Dear colleague,

Minimising the relative entropy between an atomistic model and a coarse-grained one makes the two agree on a definite set of averages, one for each parameter of the coarse-grained energy. Here is the derivation, followed by a small model of one-site water that you can check by hand.

I take N classical molecules in a periodic cube of edge L and volume V, in canonical equilibrium at temperature T, and write β = 1/(k_B T). Momenta are left out, and coordinates are measured in fixed units, so that the arguments of logarithms are pure numbers. Entropies are in units of k_B.

The atomistic model (AA) has coordinates X and energy u(X). The coarse-grained model (CG) has site coordinates R and an energy U(R; p) with adjustable parameters p = (p₁, p₂, …). Their probability densities P and Q and their configurational free energies are given by

  P(X) = exp[β(A_AA − u)],  exp(−βA_AA) = ∫ exp(−βu) dX,
  Q(R) = exp[β(A_CG − U)],  exp(−βA_CG) = ∫ exp(−βU) dR.   (1)

A map R = M(X), independent of p, assigns the sites; for one-site water it keeps one position per molecule. The atomistic volume belonging to a given R is Ω(R) = ∫ δ(M(X) − R) dX, and the atomistic model gives the sites the density P_M(R) = ∫ δ(M(X) − R) P(X) dX. In an average ⟨…⟩_AA, a function of R is evaluated at M(X).

I assume that the coordinates range over finite volumes, with hard-core overlaps removed, that Ω is positive for every allowed R, and that ⟨ln Ω⟩_AA is finite. On these domains u, U and the first two parameter derivatives of U are bounded for bounded p, so I may differentiate under the integral sign. Sets of zero volume are ignored.

To compare the models we need them on the same space. I spread the probability Q(R) evenly over the atomistic configurations that map to R, which gives q(X) = Q(M(X))/Ω(M(X)). Integrating q first at fixed R cancels Ω and leaves ∫ Q dR = 1, so q is normalised. The relative entropy is defined as

  S_rel = ∫ P ln(P/q) dX.   (2)

For t > 0 we have ln t ≥ 1 − 1/t, with equality at t = 1 and nowhere else. Putting t = P/q gives S_rel ≥ ∫ (P − q) dX = 0. From (1),

  ln(P/q) = β(A_AA − u) − β(A_CG − U) + ln Ω,

and averaging this over P yields

  S_rel = β⟨U − u⟩_AA − β(A_CG − A_AA) + S_map ≥ 0,   (3)

where the mapping entropy S_map = ⟨ln Ω⟩_AA does not depend on p.

To see which part a fit can change, factor P/q as (P_M/Q)(PΩ/P_M). Then

  S_rel = D + ⟨ln(PΩ/P_M)⟩_AA,  D = ∫ P_M ln(P_M/Q) dR.   (4)

The second term contains no p, so minimising S_rel means minimising D. By the same inequality D ≥ 0, and D vanishes if and only if Q = P_M, that is, if U equals the many-body potential of mean force −k_B T ln P_M up to a constant.

Next I differentiate (3), writing ∂_k for ∂/∂p_k. The atomistic weight is independent of p, so the first term gives β⟨∂_k U⟩_AA. Differentiating the definition of A_CG in (1) gives ∂_k A_CG = ∫ Q ∂_k U dR = ⟨∂_k U⟩_CG. Hence

  ∂_k S_rel = β(⟨∂_k U⟩_AA − ⟨∂_k U⟩_CG).   (5)

For the second derivative we need the change of Q itself. From (1), ∂_l Q = −β(∂_l U − ⟨∂_l U⟩_CG) Q, so any bounded function B(R; p) with bounded derivatives obeys

  ∂_l ⟨B⟩_CG = ⟨∂_l B⟩_CG − β Cov_CG(B, ∂_l U),   (6)

where Cov(B, B′) = ⟨BB′⟩ − ⟨B⟩⟨B′⟩. Taking B = ∂_k U in (6) and inserting it in the derivative of (5) gives the Hessian,

  H_kl = β(⟨∂_k ∂_l U⟩_AA − ⟨∂_k ∂_l U⟩_CG) + β² Cov_CG(∂_k U, ∂_l U).   (7)

From here on let U be linear in finitely many parameters, U = U₀(R) + Σ_k p_k φ_k(R). Then ∂_k U = φ_k, the function conjugate to p_k, and the second derivatives of U vanish:

  H_kl = β² C_kl,  C_kl = Cov_CG(φ_k, φ_l).   (8)

For any vector e, the form Σ e_k H_kl e_l is β² times the variance of e·φ. I require the φ_k to be independent, meaning that no combination e·φ with e ≠ 0 is constant over the allowed R. That variance is then positive, and S_rel is strictly convex.

A minimum also exists. Along a ray p = te the slope of S_rel is β(⟨e·φ⟩_AA − ⟨e·φ⟩_CG). As t → ∞ the Boltzmann factor concentrates Q where e·φ is lowest, so the CG average tends to the greatest lower bound of e·φ. The AA average lies above that bound, because P_M is positive everywhere and e·φ is not constant. Thus S_rel eventually rises along every ray, and a convex function with this property attains its minimum. Strict convexity makes the minimum unique, and by (5) it is the point at which

  ⟨φ_k⟩_CG = ⟨φ_k⟩_AA for every k.   (9)

Newton's step toward it, Δp = −H⁻¹∇S_rel, follows from (5) and (8):

  Δp = k_B T C⁻¹(⟨φ⟩_CG − ⟨φ⟩_AA).   (10)

You therefore need averages and covariances to take a step, but neither free energy nor S_map.

Now choose pair and local-density terms. Divide the separations, from the core out to a cutoff below L/2, into shells of volume v_k, and let the pair potential be p_k in shell k and zero beyond the cutoff. Its conjugate function is n_k, the number of pairs in that shell. I normalise the shell average of the radial distribution function as

  g_k = 2⟨n_k⟩V/[N(N − 1)v_k].   (11)

By (9) the two models have the same g_k. This holds however thin the shells are, so a free pair potential reproduces the site–site g(r) over the range in which it is free. With pair terms alone, (10) reads ⟨n_k⟩_AA − ⟨n_k⟩_CG = −β Σ_l C_kl Δp_l, which is the update that defines inverse Monte Carlo.

Define the local density ρ_i as the number of other sites within a distance σ of site i, with σ a shell boundary, and add Σ_i G(ρ_i) to U. This sum equals Σ_j G(j)N_j, where N_j counts the sites with j neighbours. Two combinations violate independence: Σ_j N_j = N is constant, and Σ_j jN_j is twice the number of pairs closer than σ, already a sum of the n_k. I remove both by setting G(0) = G(1) = 0. If the remaining values of G are free and their conjugates independent, (9) and these two identities match every ⟨N_j⟩. The fit then reproduces the distribution of coordination numbers as well as g(r).

For the illustration take three molecules at T = 300 K in a cube with L = 1.2 nm. The reference is a model of water whose parameters are all assumed, so the results belong to the model. Each molecule has a position and a coordinate s, uniform between 0 and 1, that stands for its orientation. Separations below d = 0.25 nm are forbidden, and a pair between d and σ = 0.35 nm is in contact. A molecule can form hydrogen bonds when s < f, with f = 0.2. Each contact between two such molecules has energy −ε, with ε = 100 meV, and other pairs have zero energy. The map discards s.

The one-site model has a single shell, from d to σ, and G(ρ) = p₂ρ(ρ − 1)/2, so

  U = p₁n + p₂m,  m = Σ_i ρ_i(ρ_i − 1)/2,

where n is the number of contacts. The sum m counts the pairs of contacts that share a site. Among three sites any two contacts share one, so m = n(n − 1)/2.

We need the fraction w_n of all placements of three points that have n contacts and no core overlap. Two spheres of radius a at distance r ≤ 2a share the volume π(4a + r)(2a − r)²/12. Integrating this with 4πr² dr up to c and dividing by V² gives the probability that two specified separations are below a and the third is below c:

  Λ(a, c) = π²c³(32a³ − 18a²c + c³)/(18V²).

This applies for a and c equal to d or σ, since σ < 2d and since L > 3σ keeps a triangle of contacts from winding round the box. Let θ_a be 1 for a separation below a and 0 otherwise. A pair in contact has the indicator θ_σ − θ_d, and a pair farther apart has 1 − θ_σ. Multiply out the three indicators, using the independence of any two separations of uniformly placed points. With x = (4π/3)σ³/V and y = (4π/3)(σ³ − d³)/V, the result is

  w₀ = 1 − 3x + 3x² − Λ(σ, σ),
  w₁ = 3[y − 2xy + Λ(σ, σ) − Λ(σ, d)],
  w₂ = 3[y² − Λ(σ, σ) + 2Λ(σ, d) − Λ(d, σ)],
  w₃ = Λ(σ, σ) − 3Λ(σ, d) + 3Λ(d, σ) − Λ(d, d).

The reference Boltzmann factor is the product over contacts of 1 + bη_iη_j, where b = exp(βε) − 1 and η_i is 1 if s_i < f and 0 otherwise. On averaging over s, each molecule that appears in a term contributes one factor f, giving

  z₀ = 1,  z₁ = 1 + f²b,  z₂ = 1 + 2f²b + f³b²,
  z₃ = 1 + 3f²b + 3f³b² + f³b³.

The probabilities of n contacts are then P_n ∝ w_n z_n and Q_n ∝ w_n exp[−β(p₁n + p₂m)], each normalised to unit sum. Both site densities are uniform at fixed n, so D = Σ_n P_n ln(P_n/Q_n). The reference averages to be matched are ⟨n⟩ = 1.367 and ⟨m⟩ = 1.035.

With p₂ held at zero, solving (9) for the pair term gives p₁ = −58.6 meV. Five steps of (10) from that point, with both parameters free, converge to p₁ = −25.3 meV and p₂ = −32.9 meV. The fitted pair energy thus depends on which other terms are present. The probabilities are:

                   contacts         none    one     two     three
  reference        0.355   0.235   0.097   0.313
  pair             0.190   0.423   0.217   0.170
  pair + density   0.360   0.221   0.112   0.308

By (11), all three rows have the same contact-shell value g = ⟨n⟩/(3y) = 6.90, so a measurement of that quantity would not let you tell them apart. The variance of the local density follows from ⟨ρ⟩ = 2⟨n⟩/3 and ⟨ρ²⟩ = 2(⟨n⟩ + ⟨m⟩)/3. It is 0.771 in the reference and falls short at 0.566 in the pair model, while the model with the density term recovers 0.771, as (9) demands.

The bond energy ε is varied in the plot of this variance, with T = 300 K, f = 0.2 and the geometry held fixed, and with the one-site models refitted at each ε. For weak bonds the pair model nearly follows the reference, but for strong bonds it falls well short, although it has the correct g throughout. By (9), the model with the density term shares the reference curve at every ε.

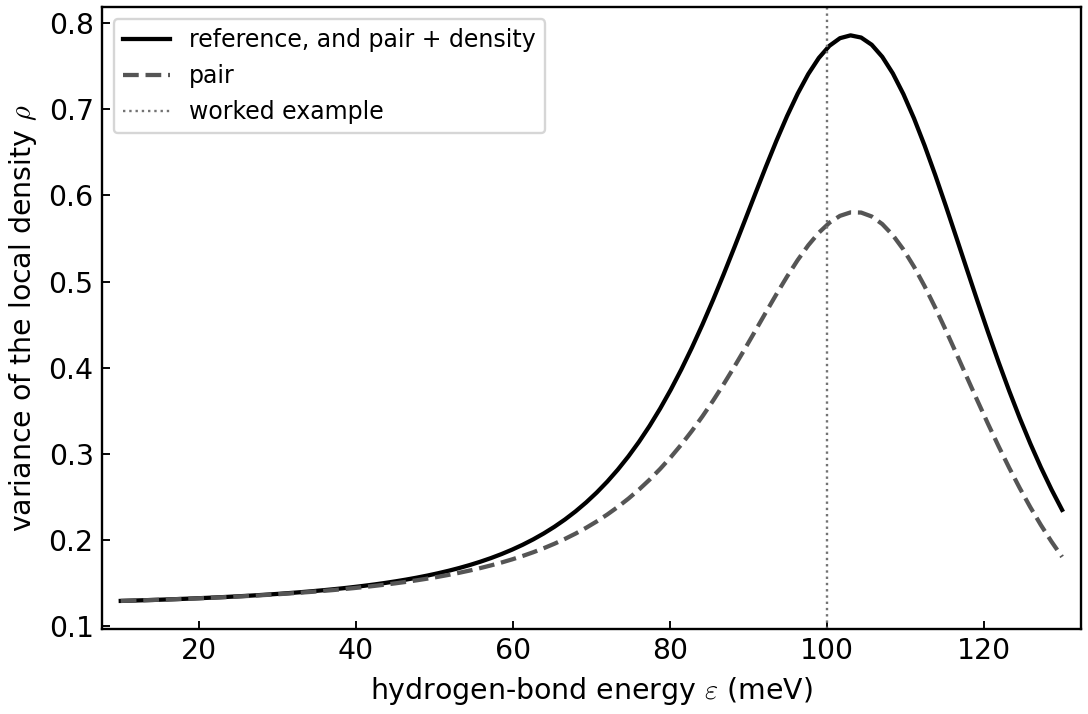

Adding the density term lowers D from 0.196 to 0.0015. No choice of p₁ and p₂ removes this remainder: ln(Q_n/w_n) is quadratic in n and has zero third difference, whereas the third difference of ln(P_n/w_n) is ln(z₃z₁³/z₂³) = 0.634.

With best wishes